# Choosing the coupling in a two-resonator filter

Ingrid and Sefo are designing a filter from two identical, lossless resonators. Light enters through a channel at the first and is dropped into a channel at the second. Each resonator's amplitude decays into its own channel at rate $g$; the coupling between them, $m$, is half the frequency splitting of the closed pair. Their coupled-mode model holds when $g$, $m$ and the detuning $d$ are small against the spacing of each resonator's own resonances.

They plot a height

$$h=\frac{d^2-(m^2-g^2)}{2gm},$$

from which the dropped fraction of the power follows as $T=1/(1+h^2)$.

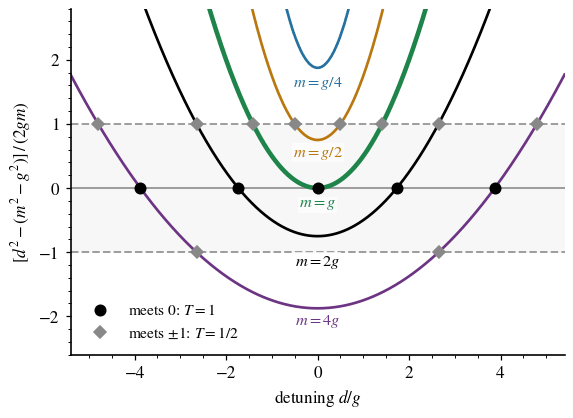

**Sefo:** We want the widest band that passes at least half the power. That's the purple curve, $m=4g$. Its outermost diamonds are farther apart than anyone else's.

**Ingrid:** I say black, $m=2g$, is wider.

**Sefo:** Black reaches the upper dashed line well inside purple. How can it be wider?

**Ingrid:** Follow purple inward from its right-hand diamond on the upper line. Half power means staying in the grey strip, because $T\ge 1/2$ requires $|h|\le 1$. Where does purple go?

**Sefo:** Through the black dot, where everything is dropped, and then out through the floor. There's another diamond on the lower line.

**Ingrid:** So its passband is in two pieces. Measure one.

**Sefo:** From about $2.65g$ to $4.8g$, so $2.15g$ wide, and $4.3g$ for both. Black stays in the strip from $-2.65g$ to $2.65g$, which makes $5.3g$ without a break. You're right: black wins even if I count both purple pieces. But I've just used 2.65 twice.

**Ingrid:** Go straight down from black's right-hand diamond.

**Sefo:** I land on purple's lower one. Where one filter stops passing half the power, the other starts. Coincidence?

**Ingrid:** Set $h=\pm1$ and complete the square:

$$d^2=(m\pm g)^2-2g^2.$$

The plus sign gives the outer edges, the minus sign the inner ones. Raise $m$ by $2g$, and $m-g$ takes the value that $m+g$ had before. Any inner edges therefore sit where the outer edges were at the old setting.

**Sefo:** Then I can find the coupling at which the band splits. The inner edges first appear at $d=0$, so $m-g=\sqrt2\,g$, or $m=(1+\sqrt2)g\approx2.41g$. On the plot, the bottom of that parabola would just touch the lower dashed line.

**Ingrid:** And its outer edges?

**Sefo:** $(2+\sqrt2)^2-2\approx9.66$, so they're at $\pm3.11g$. The band is about $6.2g$ wide, but only half the power gets through at its centre.

**Ingrid:** That gives us a design method. Decide how much of a central dip you can accept, turn it into a depth below zero, and lower the parabola's bottom to that depth by raising $m$. If 90% must survive at the centre, $h^2=1/9$, so the bottom may go down to $-1/3$.

**Sefo:** And if I accept no dip at all?

**Ingrid:** Then rest the bottom on the zero line, as green does. Near the centre its height grows as $d^2$, and $T$ depends on the height squared, so the loss of dropped power begins only as $d^4$. That's the flattest top this pair can have.

**Sefo:** What if we build the filter and the centre comes out too low? Do we raise $m$ or reduce it?

**Ingrid:** Compare the lowest points of orange and black. How far is each from zero?

**Sefo:** The same distance, on opposite sides. Squaring removes the sign, so both drop the same power at the centre. That one measurement can't tell us which way to turn the knob.

**Ingrid:** So scan the detuning and look for what the black dots mark.

**Sefo:** Black has two of them, so the dropped power climbs to full on either side of the centre: coupling too strong for a flat top. Orange has none. Its best point is the centre itself: coupling too weak.

**Ingrid:** And $g$ is the other knob. Both the horizontal axis and the curve labels are measured in it. Double $g$ and $m$ together, and the response keeps its shape while every width doubles.

**Sefo:** So $m/g$ chooses the curve, and $g$ sets the scale. I'll fix the ratio from the dip we can accept, then use $g$ to get the bandwidth.